# Oral examination: how long to walk forward

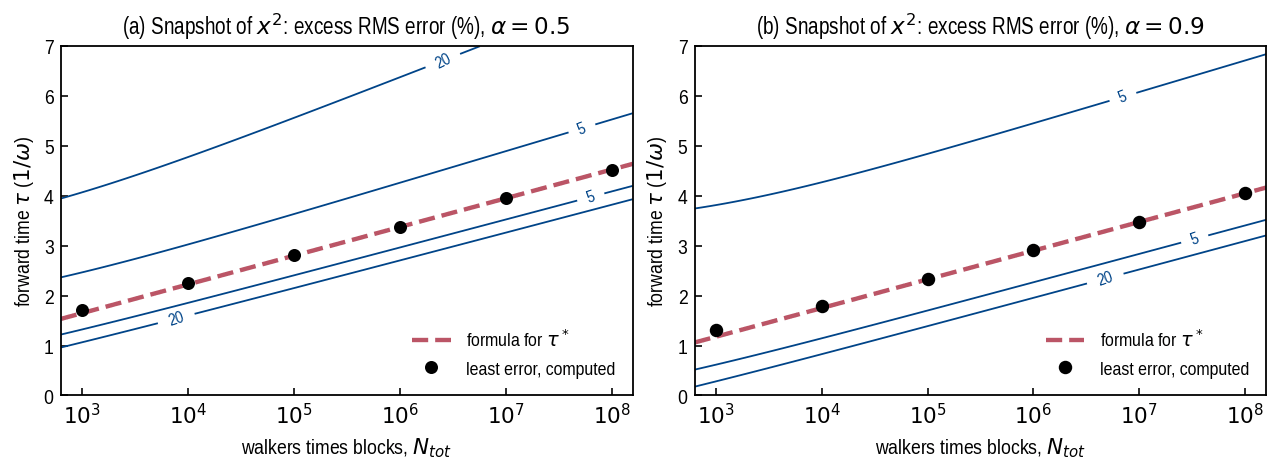

**Examiner:** What is being chosen here?

**Student:** A waiting time. Diffusion Monte Carlo walkers for a harmonic oscillator sample $\psi_T\phi_0$, the trial function times the ground state. We want $\langle x^2\rangle$ in $\phi_0^2$. So each walker records $x^2$ once, then moves and branches for a time $\tau$, and its offspring inherit the record. Averaging over the survivors weights each position by its descendants, which corrects the distribution.

**Examiner:** Why not wait forever?

**Student:** The bias decays as $b\,e^{-\Delta\tau}$, where $\Delta$ is the lowest excitation energy that matters, in units of $\hbar\omega$. But family lines die out, so fewer independent records survive. For large populations, the variance eventually grows as $s\tau/N_{tot}$, where $N_{tot}$ is walkers times independent blocks. The squared error is least when another moment of waiting removes as much squared bias as it adds variance:

$$\tau^*=\frac{1}{2\Delta}\ln\frac{2\Delta\,b^2N_{tot}}{s}.$$

**Examiner:** Get $\Delta$ from panel (a).

**Student:** From $10^4$ to $10^8$ the black points climb by about 2.3. Four decades should give $4\ln 10/(2\Delta)=4.61/\Delta$, so $\Delta\approx 2.0$. That is two quanta, not one: $x^2$ and the trial function are both even, so the first excited state drops out.

**Examiner:** Panel (b) has a better trial function, $\psi_T=e^{-\alpha x^2/2}$ with $\alpha=0.9$; $\alpha=1$ would be exact. What does that do to the line?

**Student:** There is less bias to remove, so each extra decade of samples should demand less extra waiting. The line becomes flatter.

**Examiner:** Measure the climb in (b) between the same two decades.

**Student:** It matches the climb in (a), as closely as I can read. The line has moved down without tilting. Of course: $\Delta$ belongs to the oscillator. The trial function enters only through $b^2/s$, inside the logarithm.

**Examiner:** Then account for the size of the drop. The bias amplitude is $b=(1-\alpha)/[2(1+\alpha)]$.

**Student:** That makes $b$ 6.3 times smaller in (b), and $b^2$ 40 times smaller. Alone, this would lower the line by $\ln 40/4=0.92$. At $10^6$ I read a drop of only about half a unit, so $b^2/s$ has fallen by about $e^{4\times0.5}\approx7$. The noise growth $s$ must therefore have fallen too, by a factor of five or six.

**Examiner:** Physically?

**Student:** A better trial function makes the local energy, which controls branching, more nearly constant. Fewer births and deaths mean that ancestors are lost more slowly. Waiting becomes less necessary and also less costly, and the two effects partly cancel in $\tau^*$.

**Examiner:** Suppose you can't determine $\tau^*$ exactly. On which side would you err?

**Student:** The blue contours give the percentage by which the error exceeds its minimum at the same $N_{tot}$. From the point at $10^6$ in (a), I compare the distances up and down to the two 5% contours. The shorter one tells me where the danger lies: on that side the bias grows exponentially, while on the other the variance grows only linearly. I would round up.

**Examiner:** Generously?

**Student:** Modestly. The contours hold $N_{tot}$ fixed, but longer walks cost computer time that could have bought more samples.

**Examiner:** Now a case that isn't drawn. Add $x^4/4$ to the potential $x^2/2$, in the same units, with an even trial function. The relevant gap is 3.08. You have found the best $\tau$ for $x^2$ at some large $N_{tot}$, and now you are given a hundred times more samples. How much longer do you walk?

**Student:** I don't need $b$ or $s$, because they are unchanged and cancel in the difference:

$$\delta\tau^*=\frac{\ln 100}{2\times3.08}=0.75.$$

For the harmonic oscillator it would be $\ln 100/4=1.15$.

**Examiner:** Why did I say "large"?

**Student:** Look at the leftmost point in (b), which sits above the dashed line. There the best time is so short that the variance hasn't settled into its linear growth. The rule for differences needs both ends of the step to lie where points and line agree.